Question: Can I get S₂₂ from S₁₁ for a lossless series capacitor at 60 GHz?

I have a single series capacitor of 40 fF in an on-chip line at 60 GHz. The port 1 plane lies 0.10 mm before the capacitor and the port 2 plane 0.35 mm behind it. My model treats the capacitor as an ideal lumped element and the line as lossless, with an assumed characteristic impedance of 50 Ω and an assumed phase velocity of 0.15 mm/ps.

With port 2 matched I calculate |S₁₁| = 0.553 and arg S₁₁ = -85.2°. I now want the load reflection coefficient Γ_L at the port 2 plane that makes the reflection at port 1 vanish. The network is lossless and reciprocal, so does S₁₁ alone settle S₂₂, and with it the load?

Answer

S₁₁ settles the magnitude of S₂₂ but not its phase, and your load needs the phase.

Conventions: time dependence e^(jωt); a₁, a₂ are the waves entering the ports and b₁, b₂ those leaving, with b = S a. Both ports use the real line impedance Z₀ as reference, and the waves are scaled so that |a|² and |b|² are powers. A star is complex conjugation, and ρ = |S₁₁|.

WRONG ATTEMPT: its answer is false

(W1) No loss means that S is unitary, so |S₁₁|² + |S₂₁|² = 1 and |S₁₂|² + |S₂₂|² = 1.

(W2) Reciprocity, S₁₂ = S₂₁, then gives |S₁₁| = |S₂₂|.

(W3) Hence S₂₂ = S₁₁.

(W4) Unitarity also demands S₁₁* S₁₂ + S₂₁* S₂₂ = 0. With W3 this gives S₂₁² = −(1 − ρ²) S₁₁²/ρ².

(W5) With the load in place, a₂ = Γ_L b₂, and the input reflection is

Γ_in = S₁₁ + S₂₁² Γ_L/(1 − S₂₂ Γ_L).

Inserting W3 and W4 gives

Γ_in = S₁₁ (ρ² − S₁₁ Γ_L) / [ρ² (1 − S₁₁ Γ_L)].

This vanishes for Γ_L = S₁₁*, so the load should have magnitude 0.553 and angle 85.2°. (Wrong.)

The symptom

The answer does not contain the distance from the capacitor to port 2. S₁₁ is defined with port 2 matched, so lengthening the matched line behind the capacitor leaves S₁₁ alone, and the recipe Γ_L = S₁₁* would prescribe the same load as before.

Yet suppose some load works at the old port 2 plane. Move the plane outward by a length ℓ, with phase constant β. To present the old reflection at the old plane, the load at the new plane must have its reflection coefficient multiplied by e^(+2jβℓ). For S₂₁ ≠ 0, Γ_in is a one-to-one function of Γ_L, so no second load can do the job. The correct load must turn with ℓ, and the one in W5 does not.

The faulty line

It is W3. Two complex numbers of equal magnitude can differ by a phase factor, and W2 says nothing about that factor. W4 does not expose the slip, because a matrix with S₂₂ = S₁₁ and the S₂₁ of W4 is itself unitary. It is a possible lossless reciprocal network, but not yours.

The mended derivation

No loss means a†a = b†b = a†S†S a for every a, hence S†S = 1. With S₁₂ = S₂₁ its entries read

|S₁₁|² + |S₂₁|² = 1
|S₂₂|² + |S₂₁|² = 1
S₁₁* S₂₁ + S₂₁* S₂₂ = 0

The first two lines give |S₂₂| = |S₁₁| = ρ and |S₂₁|² = 1 − ρ².

For the third, write S₁₁ = ρ e^(jφ₁), S₂₂ = ρ e^(jφ₂) and S₂₁ = |S₂₁| e^(jφ_t). If neither ρ nor S₂₁ is zero, divide by ρ|S₂₁|:

e^(j(φ_t − φ₁)) + e^(j(φ₂ − φ_t)) = 0

and therefore

φ₁ + φ₂ − 2φ_t = π (modulo 2π).

This is one condition on three phases. Knowing φ₁ leaves φ₂ free until φ_t is known too. If S₂₁ = 0, the third line holds for any φ₁ and φ₂; if ρ = 0, the reflections have no phase to constrain.

Now the load. The phase condition is equivalent to S₂₁² = −(1 − ρ²) S₁₁ S₂₂/ρ². Inserted into the expression for Γ_in, it gives

Γ_in = S₁₁ (ρ² − S₂₂ Γ_L) / [ρ² (1 − S₂₂ Γ_L)].

The zero lies at S₂₂ Γ_L = ρ², that is, at

Γ_L = S₂₂*.

So the conjugate of the output reflection is what you need.

Your capacitor

Let x = 1/(ωCZ₀), which is 1.33 here. Looking into the capacitor with a matched line behind it, you see the impedance Z₀(1 − jx). Its reflection coefficient is

Γ₀ = −jx/(2 − jx), with ρ = x/√(4 + x²) and arg Γ₀ = −arctan(2/x).

The same current flows on both sides of the capacitor, so the transmission between its terminals is 1 − Γ₀ = 2/(2 − jx).

The line pieces have electrical lengths θ = ωd/v, namely θ₁ = 14.4° and θ₂ = 50.4°. A reflected wave crosses its piece twice and a transmitted wave crosses each piece once:

S₁₁ = Γ₀ e^(−2jθ₁)
S₂₂ = Γ₀ e^(−2jθ₂)
S₂₁ = (1 − Γ₀) e^(−j(θ₁ + θ₂))

Hence arg S₂₂ = -157.2°, against arg S₁₁ = -85.2°. The correct load has magnitude 0.553 and angle 157.2°.

You can check it without S-parameters. Carried back to the capacitor, this load has the reflection coefficient Γ₀*, which belongs to the impedance Z₀(1 + jx). The capacitor adds −jxZ₀, and Z₀ remains: no reflection.

Size of the error

The wrong load misses the correct angle by 2(θ₂ − θ₁) = 72.0°. To see what that costs, put Γ_L = S₁₁* into the correct Γ_in, with ψ = φ₂ − φ₁ = −2(θ₂ − θ₁):

Γ_in = S₁₁ (1 − e^(jψ)) / (1 − ρ² e^(jψ))

|Γ_in| = 2ρ|sin(ψ/2)| / √[(1 − ρ²)² + 4ρ² sin²(ψ/2)]

For your line this is |Γ_in| = 0.683, where the attempt promised zero. The reflected share of the incident power is 46.7 %.

A plain matched load, Γ_L = 0, would give |Γ_in| = ρ = 0.553. The "matching" load from the wrong attempt is thus worse than no matching at all. From the formula above, that happens whenever |sin(ψ/2)| > √(1 − ρ²)/2. Here the left side is 0.588 and the right side 0.417.

Putting Γ_L = S₁₁* into the correct Γ_in gives an error that depends on the position of port 2 through ψ. The plot shows the reflected share |Γ_in|² against d₂, with f = 60 GHz, C = 40 fF, d₁ = 0.10 mm and the assumed line parameters held fixed. The reflection vanishes at d₂ = d₁ and again half a wavelength farther out; over most of the range between, your port 2 plane included, the wrong load reflects more than a matched one.

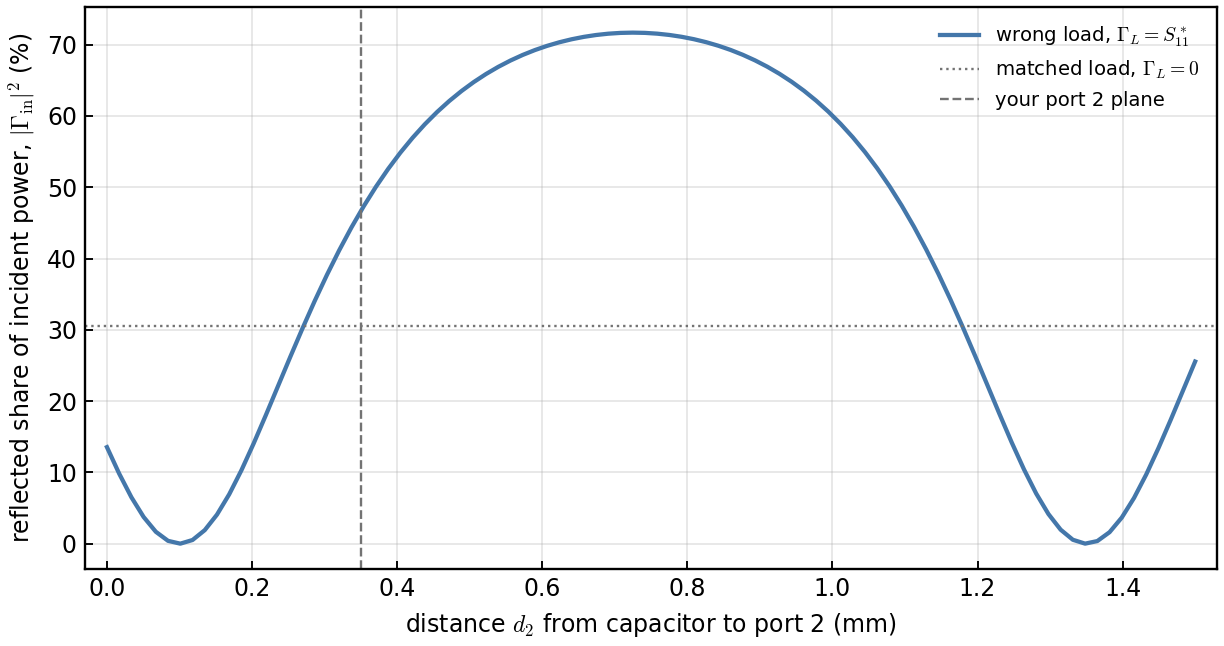

The slip also spoils the transmission phase. W4 puts arg S₂₁ at φ₁ + π/2 modulo π, while the correct condition puts it at φ₁ + π/2 + ψ/2 modulo π. The discrepancy has magnitude 36.0°.

If you place both port planes at equal distances from the capacitor, ψ = 0 and S₂₂ does equal S₁₁. That equality comes from the mirror symmetry of the layout; losslessness and reciprocity supply the equal magnitudes and the condition on the phase sum.